# Appendix: Response of the tracer–host cross coefficient in a pure crystal

## A.1 System and conventions

A crystal of element A contains labelled atoms A\* and unlabelled host atoms A. The label changes neither the interactions nor the jump rates, and labelled atoms are distributed at random. Atoms move by exchange with isolated, non-interacting vacancies.

The concentrations are $c_*$ and $c_A$, with $c=c_*+c_A$ and labelled fraction $x=c_*/c$. Fluxes $J$ are counted relative to the lattice, in atoms per area and time. Forces $X$ are forces per atom, measured relative to the vacancy, and may include a chemical potential gradient. In the linear regime

$$J_*=L_{**}X_*+L_{*A}X_A,\qquad J_A=L_{A*}X_*+L_{AA}X_A .$$

The total coefficient is $L=L_{**}+L_{*A}+L_{A*}+L_{AA}$. The tracer diffusion coefficient is $D^*$, Boltzmann's constant is $k$ and the temperature is $T$.

## A.2 The coefficients

**Common force.** Let each atom have $z$ neighbour sites at distance $s$ in a cubic crystal, and let each neighbour of a vacancy exchange with it at rate $w$. All neighbours are equivalent, so the vacancy performs a random walk with diffusion coefficient $D_v=zws^2/6$. A force $X$ on every atom multiplies the rate of an atomic displacement $\mathbf d$ by $\exp(\mathbf X\cdot\mathbf d/2kT)$. Summation over the neighbours, to first order in $X$, gives a total atomic flux $c_vD_vX/kT$, where $c_v$ is the vacancy concentration. Hence

$$L=\frac{c_vD_v}{kT}.$$

An atom jumps at the mean rate $zwc_v/c$. If its successive jumps were independent, its diffusion coefficient would be $c_vD_v/c$. The correlation factor $f$ is defined by $D^*=f\,c_vD_v/c$, and therefore

$$L=\frac{cD^*}{fkT}.$$

Since the label does not affect the motion, a common force makes labelled atoms carry the fraction $x$ of the total flux:

$$L_{**}+L_{*A}=xL .$$

**Label gradient.** Let $c$ and the vacancy concentration be uniform while $x$ varies. The mixing parts of the chemical potentials are $kT\ln x$ and $kT\ln(1-x)$. The forces are then $X_*=-kT\nabla c_*/c_*$ and $X_A=+kT\nabla c_*/c_A$. Comparison with $J_*=-D^*\nabla c_*$ gives

$$D^*=kT\left(\frac{L_{**}}{c_*}-\frac{L_{*A}}{c_A}\right),\qquad\text{or}\qquad \frac{L_{**}}{x}-\frac{L_{*A}}{1-x}=fL .$$

**Solution.** The two linear conditions yield

$$L_{*A}=\frac{c_*c_AD^*}{ckT}\,\frac{1-f}{f}=x(1-x)(1-f)L,$$

$$L_{**}=xL\,[f+x(1-f)] .$$

Exchanging the roles of the two species gives $L_{A*}=L_{*A}$ and $L_{AA}=(1-x)L\,[f+(1-x)(1-f)]$. The four coefficients add up to $L$.

For $0<x<1$ and $D^*>0$, the cross coefficient vanishes if and only if $f=1$. For $f<1$ it is positive.

## A.3 The correlation factor from the neighbour geometry

Place a labelled atom that has just jumped at the origin. The vacancy sits at a neighbour site $\mathbf s_1$, and the jump was $-\mathbf s_1$. If the vacancy next exchanges with this atom from site $\mathbf s'$, the atom moves by $+\mathbf s'$. The mean cosine between successive jumps is therefore

$$t=-\frac1z\sum_{\mathbf s'}N(\mathbf s_1\to\mathbf s')\,\frac{\mathbf s_1\cdot\mathbf s'}{s^2},$$

where $N$ is the mean number of visits to $\mathbf s'$ before the exchange. A vacancy that never returns contributes nothing further.

Replacing $N$ by the visits of a free random walk adds terms that start from the origin. These are equal for $\mathbf s'$ and $-\mathbf s'$ and cancel in the sum. With $\lambda(\mathbf k)=z^{-1}\sum_{\mathbf s}e^{i\mathbf k\cdot\mathbf s}$ and angle brackets for the average over wave vectors, averaging over $\mathbf s_1$ gives

$$t=-\frac{1}{z^2s^2}\left\langle\frac{\left|\sum_{\mathbf s}\mathbf s\,e^{i\mathbf k\cdot\mathbf s}\right|^2}{1-\lambda(\mathbf k)}\right\rangle .$$

For the fcc lattice, scale lengths so that the neighbours are $(\pm1,\pm1,0)$ and permutations. One of the three averages follows from

$$\frac1\pi\int_0^\pi\frac{\sin^2k\,dk}{a-b\cos k}=\frac{a-\sqrt{a^2-b^2}}{b^2},\qquad a>|b|>0 .$$

Here $a=3-\cos p\cos q$ and $b=\cos p+\cos q$, where $p$ and $q$ are the remaining wave-vector components. Thus $t=-(3-I)/2$ with

$$I=\frac1{\pi^2}\int_0^\pi\!\!\int_0^\pi\sqrt{[4-(1+\cos p)(1+\cos q)]\,[4-(1-\cos p)(1-\cos q)]}\;dp\,dq .$$

For a vacancy mechanism in these cubic lattices, where each jump direction is an axis of at least twofold rotation symmetry, $f=(1+t)/(1-t)$. Hence

$$f_{\rm fcc}=\frac{I-1}{5-I}.$$

The integral gives 0.781, in agreement with the value $f=$ 0.781 used below.

## A.4 The question and the reference state

A copper wiring line is represented by a model fcc crystal. One parameter or condition is changed at a time. **In which direction, and by what factor, do the cross coefficient and the labelled flux respond?**

In the reference state the labelled fraction is 0.1 and the temperature is 900 K. The model has an assumed jump length $s=$ 0.25 nm. The vacancies are taken to be so dilute that $c$ equals the fcc site density $\sqrt2/s^3$. The tracer coefficient follows $D^*=D_0\exp(-Q/kT)$ with assumed $D_0=$ 10⁻⁵ m²/s and assumed $Q=$ 2 eV. An assumed force $F=$ 1500 eV/m acts equally on all atoms. The ends of the line are open, and there are no concentration gradients.

The work $Fs$ per jump is 4.84 × 10⁻⁶ times $kT$, so the linear flux equations apply to the model. The reference values are:

| Quantity | Value | Unit |
|---|---|---|
| $D^*$ | 6.32 × 10⁻¹⁷ | m²/s |
| $L$ | 9.44 × 10¹³ | 1/(eV m s) |
| $L_{**}$ | 7.58 × 10¹² | 1/(eV m s) |
| $L_{*A}$ | 1.86 × 10¹² | 1/(eV m s) |
| $L_{AA}$ | 8.31 × 10¹³ | 1/(eV m s) |

Under the common force, every atom has the mean drift velocity

$$v=\frac{LF}{c}=\frac{D^*F}{fkT},$$

which is 1.56 × 10⁻¹² m/s. The cross term supplies the share

$$\frac{L_{*A}}{L_{**}+L_{*A}}=(1-x)(1-f)$$

of the labelled flux, here 0.197.

## A.5 Responses

### Change 1: more labelled atoms

The labelled fraction is raised from 0.1 to 0.3, at fixed $T$ and vacancy concentration.

**Reasoning.** The total coefficient does not depend on which atoms carry labels, so $L$ stays fixed. The cross coefficient needs a partner of each kind and follows $x(1-x)$. This product has its maximum at $x=1/2$, so the change raises $L_{*A}$. The rise is less than threefold because host atoms become fewer. The labelled flux under the common force is $xLF$ and must triple. The direct coefficient $L_{**}$ has to make up the difference and must more than triple.

**Calculation.** The cross coefficient changes by the factor

$$\frac{x_1(1-x_1)}{x_0(1-x_0)},$$

which is 2.33. The direct coefficient changes by 3.16. The symmetry of $x(1-x)$ also has a consequence for a larger change: going from 0.1 to 0.900 leaves $L_{*A}$ unchanged, although the labelled flux grows by a factor of 9.

The labelled fraction $x$ is varied from 0 to 1 in the figure, which shows $L_{**}$, $L_{*A}$ and their sum relative to $L$, at fixed $L$ and $f=$ 0.781; vertical lines mark $x=$ 0.1 and $x=$ 0.3. The cross coefficient is largest at $x=1/2$ and falls off symmetrically on both sides. The direct coefficient rises throughout and makes up the difference to the straight line of the sum.

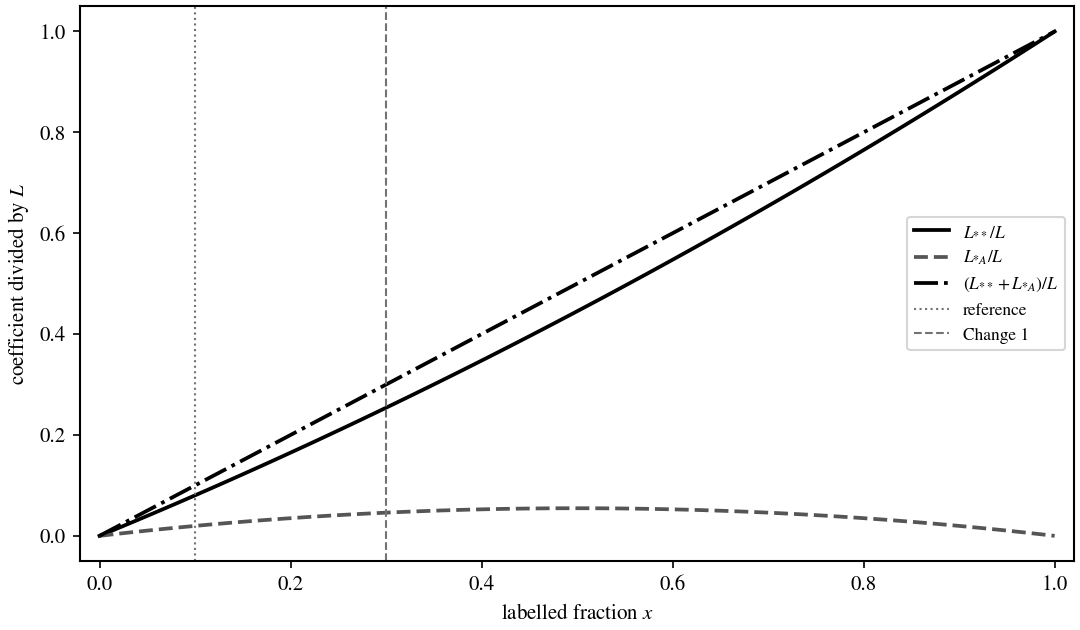

### Change 2: labels made dilute

The labelled fraction is instead lowered from 0.1 to 0.001.

**Reasoning.** The cross coefficient falls, since $x(1-x)$ falls. It does not follow that the cross term can be dropped from the motion of a labelled atom. The number of labelled atoms falls too, and the quantity that enters their velocity is

$$\frac{L_{*A}}{c_*}=\frac{(1-x)(1-f)L}{c}.$$

This rises on dilution, because each labelled atom is surrounded by more host atoms. The velocity itself stays at $LF/c$.

**Calculation.** The coefficient $L_{*A}$ falls to 0.0111 of its reference value. Its share of the labelled flux rises from 0.197 to 0.219. In the limit $x\to0$ the share tends to $1-f$, which is 0.219. Leaving out the cross term in this limit would give the velocity $D^*F/kT$, too small by the factor $f$.

### Change 3: twice as many vacancies

The vacancy concentration is doubled at fixed temperature. The vacancies remain isolated.

**Reasoning.** More vacancies give each atom more opportunities to jump. They do not change the sequence of directions produced by one vacancy, so $f$ stays fixed. Both $L$ and $D^*$ are proportional to $c_v$. All four coefficients must therefore rise by the same factor, while their ratios stay fixed.

**Calculation.** With $L=c_vD_v/kT$, each coefficient and the labelled flux double. The cross coefficient becomes 3.72 × 10¹² per eV m s, and the cross share remains 0.197. A change in vacancy supply thus alters the speed of the labelled atoms but not the division of their flux between direct and cross terms.

### Change 4: a hotter line

The temperature is raised from 900 K to 950 K. The parameters $D_0$, $Q$, $c$ and $F$ are held fixed.

**Reasoning.** Two effects compete. The tracer coefficient grows through its exponential, while the factor $1/kT$ lowers the response to a given force. At fixed composition and geometry,

$$\frac{d\ln L_{*A}}{dT}=\frac1T\left(\frac{Q}{kT}-1\right).$$

At the reference temperature $Q/kT$ is 25.8, so the exponential wins and $L_{*A}$ rises. Extending the initial logarithmic slope over the whole temperature step predicts a factor of 3.96. The slope decreases with temperature when $2Q>kT$, so this prediction is an upper bound for the present step.

**Calculation.** The full ratio is

$$\frac{L_{*A}(T_1)}{L_{*A}(T_0)}=\frac{T_0}{T_1}\exp\left[\frac Qk\left(\frac1{T_0}-\frac1{T_1}\right)\right],$$

which is 3.68. The labelled flux rises by the same factor. The cross share remains fixed because neither $x$ nor $f$ has changed.

### Change 5: fewer neighbours

The fcc geometry with 12 neighbours is replaced by a simple cubic model geometry with 6 neighbours. The fraction $x$, the concentration $c$ and the temperature are held fixed. The answer also depends on whether $L$ or $D^*$ is held fixed, so both cases are needed.

**Reasoning.** After an exchange, the vacancy immediately reverses it with probability $1/z$. Fewer neighbours make this reversal more likely. If immediate reversal were the sole correlation, $t=-1/z$ would give

$$f=\frac{z-1}{z+1},\qquad 1-f=\frac2{z+1}.$$

At fixed $L$, the cross coefficient would then rise by the factor $13/7$, or 1.86. At fixed $D^*$ the rise must be larger: a smaller $f$ then requires a larger total coefficient as well.

**Calculation.** Repeating the integration of Section A.3 for neighbours $(\pm1,0,0)$ and permutations gives $t=-(3-K)$, with

$$K=\frac1{\pi^2}\int_0^\pi\!\!\int_0^\pi\sqrt{(3-\cos p-\cos q)^2-1}\;dp\,dq,$$

$$f_{\rm sc}=\frac{K-2}{4-K}.$$

The result is $f_{\rm sc}=$ 0.653, below the fcc value. At fixed $L$ the cross coefficient rises by

$$\frac{1-f_{\rm sc}}{1-f},$$

which is 1.58. Including all return paths therefore leaves the predicted sign unchanged and makes the rise smaller than the immediate-reversal estimate. The labelled flux under the common force stays fixed, while $D^*$ falls to 0.836 of its reference value.

At fixed $D^*$ the cross coefficient rises by

$$\frac{(1-f_{\rm sc})/f_{\rm sc}}{(1-f)/f},$$

which is 1.89. The labelled flux now rises by $f/f_{\rm sc}$, or 1.20.

### Change 6: the force removed from labelled atoms

The fcc reference crystal is restored. The force $F$ continues to act on the host atoms but no longer acts on labelled atoms.

**Reasoning.** No transport coefficient changes. The direct contribution $L_{**}F$ disappears, so the labelled flux falls. It does not reach zero or reverse, because $L_{*A}>0$. The driven host atoms move downstream and the vacancies drift upstream. A vacancy therefore tends to reach a labelled atom from its downstream side, and their exchange moves the labelled atom downstream.

**Calculation.** The ratio of the new labelled flux to the old one is

$$\frac{L_{*A}F}{xLF}=(1-x)(1-f),$$

or 0.197. The host flux falls as well, because it loses the contribution $L_{A*}F$. Its ratio to the old value is $1-x(1-f)$, or 0.978. The host thus loses the fraction $x(1-f)$ of its flux, and the labelled atoms lose the larger fraction $f+x(1-f)$ of theirs.

### Change 7: blocked ends

For this comparison the force $F$ acts on labelled atoms and not on the host. The ends of the line are first open, then blocked so that the total atomic flux vanishes. Blocking builds up an additional force $-G$, equal for both species. The labelled fraction is still uniform at the section considered.

**Reasoning.** With open ends, the pushed labelled atoms take host atoms with them, and the total flux is positive. Blocking must oppose this flux, so $G>0$. The opposing force acts on labelled atoms too and lowers their flux. The remaining motion is an exchange of labelled and host atoms at zero total flux, as in tracer diffusion. Its coefficient should therefore contain $D^*$ without a separate factor $f$.

**Calculation.** The condition of zero total flux is

$$(L_{**}+L_{A*})F-LG=0 .$$

The bracket equals $xL$, so $G=xF$. Substitution in the labelled flux gives

$$J_*^{\rm blocked}=(L_{**}-x^2L)F=x(1-x)fLF=\frac{c_*c_A}{c}\,\frac{D^*F}{kT}.$$

Relative to the open line,

$$\frac{J_*^{\rm blocked}}{J_*^{\rm open}}=\frac{f(1-x)}{f+x(1-f)},$$

which is 0.875. With $f=1$ the ratio would be $1-x$, or 0.900. Correlation thus makes blocking reduce the labelled flux more strongly.

## A.6 Combined answer

The table lists the factors for the changes made under a common force. Each factor is relative to the reference state.

| Change | Factor for $L_{*A}$ | Factor for labelled flux |
|---|---|---|
| $x$ raised to 0.3 | 2.33 | 3.00 |
| $x$ lowered to 0.001 | 0.0111 | 0.0100 |
| vacancy concentration doubled | 2 | 2 |
| temperature raised to 950 K | 3.68 | 3.68 |
| simple cubic, fixed $L$ | 1.58 | 1 |
| simple cubic, fixed $D^*$ | 1.89 | 1.20 |

The pattern follows from $L_{*A}=x(1-x)(1-f)L$. Composition acts through $x(1-x)$ and vacancy supply through $L$. Geometry acts through $1-f$ at fixed $L$, and through both $1-f$ and $L$ at fixed $D^*$. Temperature acts through $L$ as well when $f$ is fixed. Changes 6 and 7 leave this coefficient fixed and alter the forces with which it is combined.